UNEQUAL VOLTAGE DIVISION IN A STACKED OFF-STATE SWITCH

PROBLEM

An antenna-tuning switch in silicon-on-insulator (SOI) technology consists of N equal transistors in series. The lower end of the stack is grounded and the upper end carries a sinusoidal voltage of peak value V. All transistors are off. Each one acts as a capacitance Coff between its two channel terminals, and each internal node of the stack has a capacitance Cp to ground through the substrate.

(a) Set up the equation for the node voltages.
(b) Solve it for the voltage of every node.
(c) Find the voltage across each transistor and show which transistor carries the largest one.
(d) Find the share of V that falls across the top transistor, and its lower bound for any N.
(e) Each transistor withstands a peak voltage Vmax. Find the voltage that the stack withstands and its limit for large N.
(f) Find the smallest number of transistors that withstands a prescribed V.
(g) Confirm the top share by a second route, and expand it for small Cp/Coff.
(h) Evaluate the results for a switch with 40 V peak across it.

PREMISES AND CONVENTIONS

1. Coff and Cp are positive constants, independent of voltage. The network is therefore linear.

2. The off transistors conduct no current, and the bias resistors at gates and bodies carry no radio-frequency current. Every current in the network is then a capacitor current.

3. Coff connects neighbouring nodes, and Cp connects an internal node to ground. There are no other capacitances at the internal nodes.

4. Nodes are counted from the grounded end. Node 0 is ground, node N is the driven end, and nodes 1 to N − 1 are internal. Transistor n lies between nodes n − 1 and n, so transistor 1 is at the bottom and transistor N at the top.

5. V_n is the complex peak amplitude at node n, with time factor exp(jωt) and ω > 0. The phase of the drive is chosen such that V_N = V is real and positive.

6. The source fixes V. A capacitance from node N to ground lies in parallel with the source and does not change any node voltage, so it is left out.

The ratio of the two capacitances is written

κ = Cp/Coff, with κ > 0.

SOLUTION

(a) Node equation

Take an internal node n, with 1 ≤ n ≤ N − 1. Three capacitors meet there. The current that arrives from node n + 1 is jωCoff(V_{n+1} − V_n). The current that leaves towards node n − 1 is jωCoff(V_n − V_{n−1}), and the current that leaves to ground is jωCp V_n. Kirchhoff's current law requires

jωCoff(V_{n+1} − V_n) = jωCoff(V_n − V_{n−1}) + jωCp V_n.

Division by jωCoff gives

(V_{n+1} − V_n) − (V_n − V_{n−1}) = κV_n,   (1)

or, with the terms collected,

V_{n+1} − (2 + κ)V_n + V_{n−1} = 0.   (2)

The boundary values are V_0 = 0 and V_N = V. The frequency has cancelled, so the division of the voltage does not depend on ω under these premises.

(b) Node voltages

The trial solution V_n = λⁿ with λ ≠ 0 turns equation (2), after division by λⁿ⁻¹, into

λ² − (2 + κ)λ + 1 = 0.

The product of the two roots is 1 and their sum is 2 + κ. The discriminant is (2 + κ)² − 4 = κ² + 4κ, which is positive, so the roots are real and distinct. Since their product and sum are both positive, both roots are positive. They can therefore be written as exp(a) and exp(−a) with a > 0. Their sum gives

2 cosh a = 2 + κ.   (3)

With the identity cosh a = 1 + 2 sinh²(a/2) this becomes

4 sinh²(a/2) = κ = Cp/Coff,   (4)

and hence a = 2 arsinh(√κ/2).

The general solution of equation (2) is

V_n = A exp(na) + B exp(−na).

It is general because equation (2) fixes the whole sequence once V_0 and V_1 are known, and A and B can be matched to any such pair: the determinant of the two matching conditions is exp(−a) − exp(a), which differs from zero for a > 0.

The condition V_0 = 0 gives B = −A, so V_n = A(exp(na) − exp(−na)), which is proportional to sinh(na). The condition V_N = V fixes the factor of proportionality as V/sinh(Na), where sinh(Na) > 0. The result is

V_n = V sinh(na)/sinh(Na),   n = 0, 1, ..., N.   (5)

Insertion confirms it. The addition theorem gives sinh((n + 1)a) + sinh((n − 1)a) = 2 cosh a sinh(na), and by equation (3) the right side equals (2 + κ) sinh(na), as equation (2) demands.

All V_n are real and non-negative. The node voltages are therefore in phase, and the peak voltage across a transistor equals the difference of the peak voltages of its two nodes.

In the limit κ → 0 equation (4) gives a → 0, and equation (5) tends to V_n = nV/N. This is the equal division of an unloaded chain.

(c) Voltage across each transistor

Let D_n = V_n − V_{n−1} be the peak voltage across transistor n. From equation (5) and the identity sinh x − sinh y = 2 sinh((x − y)/2) cosh((x + y)/2), with x = na and y = (n − 1)a,

D_n/V = 2 sinh(a/2) cosh((n − 1/2)a)/sinh(Na).   (6)

Equation (1) states that

D_{n+1} − D_n = κV_n.

For 1 ≤ n ≤ N − 1 the right side is positive. The transistor voltages thus increase strictly from the bottom to the top, and for N ≥ 2 the top transistor carries the largest one.

The same equation gives the physical reason. The capacitor current through transistor n + 1 is jωCoff D_{n+1}. At node n a part of it, jωCp V_n, branches off to ground, and the remainder flows on through transistor n. The top transistor carries the sum of all the branch currents and the current that reaches the bottom transistor. As all transistors have the same Coff, the largest current belongs to the largest voltage.

The ratio of the extreme voltages follows from equation (6):

D_N/D_1 = cosh((N − 1/2)a)/cosh(a/2).   (7)

(d) Share of the top transistor

Define the top share s_N = D_N/V. From equation (5),

s_N = 1 − sinh((N − 1)a)/sinh(Na).

The addition theorem sinh(Na − a) = sinh(Na) cosh a − cosh(Na) sinh a turns this into

s_N = 1 − cosh a + sinh a coth(Na).   (8)

For N = 1 it gives s_1 = 1 − cosh a + cosh a = 1, as it must when one transistor carries the whole voltage.

For the lower bound, write coth(Na) = 1 + (coth(Na) − 1). Because cosh a − sinh a = exp(−a), equation (8) becomes

s_N = 1 − exp(−a) + sinh a (coth(Na) − 1).

Furthermore, coth x − 1 = 2/(exp(2x) − 1). Therefore

s_N = 1 − exp(−a) + 2 sinh a/(exp(2Na) − 1).   (9)

The last term is positive for every finite N. Hence

D_N > V(1 − exp(−a)) for every finite N.   (10)

The last term of equation (9) also decreases strictly as N grows, and it tends to zero. The top share therefore falls with each added transistor and approaches, without reaching it, the value

s_∞ = 1 − exp(−a).

The benefit of one more transistor follows from the identity coth x − coth y = sinh(y − x)/(sinh x sinh y), applied to equation (8):

s_N − s_{N+1} = sinh²a/(sinh(Na) sinh((N + 1)a)).   (11)

The denominator grows with N, so each further transistor lowers the top share by less than the one before.

(e) Voltage that the stack withstands

Every transistor is within its limit if D_n ≤ Vmax for all n. By part (c) the largest of these voltages is D_N, so the condition reduces to s_N V ≤ Vmax. The largest permitted peak voltage of the stack is

V_stack(N) = Vmax/s_N = Vmax/(1 − cosh a + sinh a coth(Na)).   (12)

Since s_N decreases strictly with N, V_stack(N) increases strictly with N. Since s_N stays above 1 − exp(−a) and tends to it, V_stack(N) stays below

V_∞ = Vmax/(1 − exp(−a))   (13)

and tends to it. This is the saturation of the stack voltage. A peak voltage V ≥ V_∞ cannot be withstood with any number of transistors of the given κ and Vmax.

The limit can be expressed directly by the capacitances. First,

1/(1 − exp(−a)) = exp(a/2)/(2 sinh(a/2)) = (1 + coth(a/2))/2,

where the last step uses exp(a/2) = sinh(a/2) + cosh(a/2). Next, coth²(a/2) = 1 + 1/sinh²(a/2), and equation (4) gives 1/sinh²(a/2) = 4/κ. Hence

V_∞ = (Vmax/2)(1 + √(1 + 4Coff/Cp)).   (14)

The condition V < V_∞ can also be read as a condition on κ. From equation (4),

κ = (exp(a/2) − exp(−a/2))² = (1 − exp(−a))²/exp(−a) = s_∞²/(1 − s_∞).

On the interval 0 < s_∞ < 1 the numerator of the last expression increases with s_∞ and the denominator decreases, so κ increases with s_∞. Let u = Vmax/V, with 0 < u < 1. The requirement s_∞ < u, which is the same as V < V_∞, is then equivalent to

Cp/Coff < u²/(1 − u).   (15)

If this inequality holds, some finite N is sufficient. If it is violated, no N is.

(f) Smallest number of transistors

Let u = Vmax/V < 1 and let inequality (15) hold. The stack withstands V if s_N ≤ u. With equation (8) this reads

coth(Na) ≤ q, where q = (u − 1 + cosh a)/sinh a.   (16)

The condition u > 1 − exp(−a) gives u − 1 + cosh a > cosh a − exp(−a) = sinh a, and so q > 1. The equation coth x = q then has one positive solution. To find it, write coth x = (exp(2x) + 1)/(exp(2x) − 1) and solve for the exponential:

exp(2x) = (q + 1)/(q − 1).

Because coth x decreases with x for x > 0, condition (16) is satisfied if Na is at least as large as this x. Thus

N ≥ N*, where N* = (1/(2a)) ln((q + 1)/(q − 1)).   (17)

The required number is the smallest integer that is not below N*. Equal division would instead require the smallest integer not below V/Vmax.

(g) Second route and expansion for small κ

Let C_N be the capacitance between the driven end of a stack of N transistors and ground, again without any capacitance from the driven node itself to ground. The charge amplitude delivered to the driven end is Coff D_N = Coff s_N V, so

C_N = s_N Coff.

Now add one transistor on top. The former top node becomes an internal node and receives its capacitance Cp, which lies in parallel with C_N. The new transistor is in series with this sum:

C_{N+1} = Coff(C_N + Cp)/(Coff + C_N + Cp).

Division by Coff gives a recursion for the top share that makes no use of hyperbolic functions:

s_{N+1} = (s_N + κ)/(1 + s_N + κ),   s_1 = 1.   (18)

Equation (8) satisfies it. By the definition of s_N and equation (3),

1 + s_N + κ = 2 + κ − sinh((N − 1)a)/sinh(Na)
= (2 cosh a sinh(Na) − sinh((N − 1)a))/sinh(Na)
= sinh((N + 1)a)/sinh(Na).

The right side of the recursion is 1 − 1/(1 + s_N + κ) = 1 − sinh(Na)/sinh((N + 1)a), and this is s_{N+1}. The starting value s_1 = 1 was found in part (d). Both routes therefore agree for every N by induction.

The limit agrees as well. A fixed point s of the recursion obeys s(1 + s + κ) = s + κ, that is,

s² + κs − κ = 0.

This is the relation κ = s²/(1 − s) of part (e), and its positive root is s_∞ = 1 − exp(−a).

For the expansion, hold N fixed and let κ tend to zero. Equation (4) gives a² = κ + O(κ²). With

sinh a = a + a³/6 + O(a⁵),
coth(Na) = 1/(Na) + Na/3 + O(a³),
1 − cosh a = −a²/2 + O(a⁴),

equation (8) becomes

s_N = 1/N + a²(1/(6N) + N/3 − 1/2) + O(a⁴).

The bracket equals (1 + 2N² − 3N)/(6N) = (N − 1)(2N − 1)/(6N). Hence

s_N = 1/N + κ(N − 1)(2N − 1)/(6N) + O(κ²).   (19)

The case N = 2 can be checked by hand. The recursion gives s_2 = (1 + κ)/(2 + κ) = 1/2 + κ/4 + O(κ²), and equation (19) gives the same coefficient, 1·3/12 = 1/4.

Relative to the equal share 1/N, the top transistor carries an excess of κ(N − 1)(2N − 1)/6 to first order in κ. At fixed κ this coefficient grows with N, so in the range of the expansion a longer stack divides its voltage less evenly.

(h) Numerical illustration

The SOI antenna-tuning switch has V = 40 V peak across it. The other parameters are assumed values of a model switch: Coff = 200 fF per transistor, Cp = 2 fF per internal node, and Vmax = 4.5 V peak per transistor. The numbers below are results for this model.

Step 1: decay parameter. The capacitance ratio is κ = Cp/Coff = 0.0100. Equation (4) gives a = 2 arsinh(√κ/2) = 0.09996.

Step 2: feasibility. The limiting top share is 1 − exp(−a) = 0.09512. By equation (13) the stack voltage saturates at V_∞ = 47.3 V peak. This lies above the required 40 V, so a finite number of transistors is sufficient. Inequality (15) says the same: u = Vmax/V = 0.1125, the permitted ratio is u²/(1 − u) = 0.0143, and κ is smaller.

Step 3: number of transistors. Equation (16) gives q = 1.174, and equation (17) gives N* = 12.6. The smallest sufficient number is N = 13. Equal division would have suggested 9 transistors.

Step 4: check of the top transistor. Equation (8), multiplied by V, gives the following peak voltages:

N = 9: D_N = 5.39 V, above Vmax
N = 12: D_N = 4.61 V, above Vmax
N = 13: D_N = 4.45 V, below Vmax

Step 5: distribution in the chosen stack. With N = 13 the bottom transistor carries D_1 = V sinh a/sinh(Na) = 2.36 V, the mean over all transistors is V/N = 3.08 V, and the top transistor carries 4.45 V. The ratio of top to bottom is 1.89, in agreement with equation (7).

Step 6: saturation. By equation (12) the chosen stack withstands 40.5 V peak. Twice as many transistors, N = 26, withstand 46.8 V peak. The doubled stack is still below the limit V_∞ = 47.3 V.

Equal division, which would let the stack withstand N Vmax, is compared with equation (12) as a function of N, for Coff = 200 fF, Cp = 2 fF and Vmax = 4.5 V; the curves are drawn continuously, but only integer N describe real stacks. Both start at Vmax for N = 1, but the straight line passes the required 40 V just before N = 9, whereas the curve with Cp passes it only between N = 12 and N = 13 and then flattens towards V_∞.

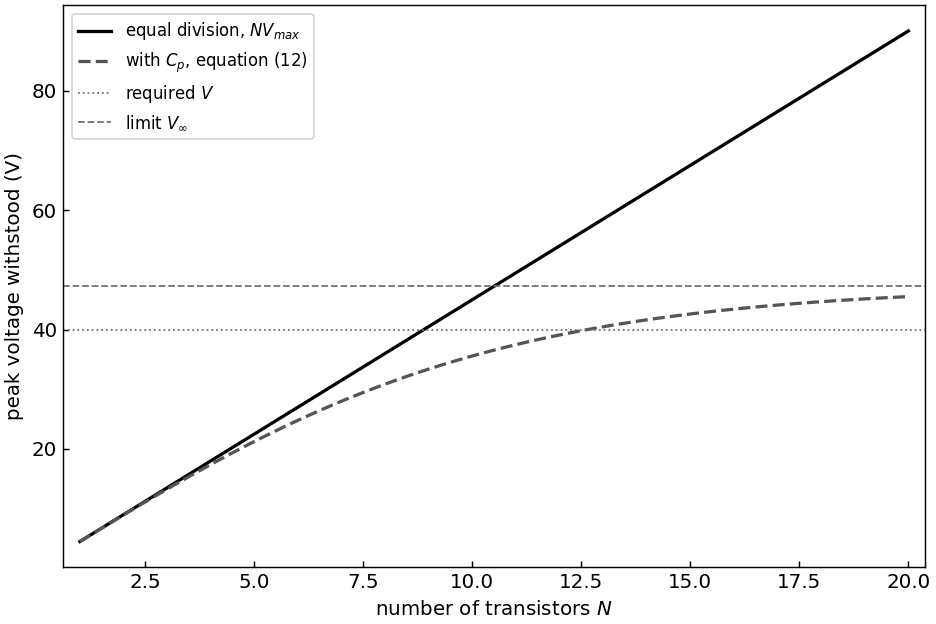

Answer: the model switch needs 13 transistors for 40 V peak, and no number of these transistors withstands 47.3 V peak or more.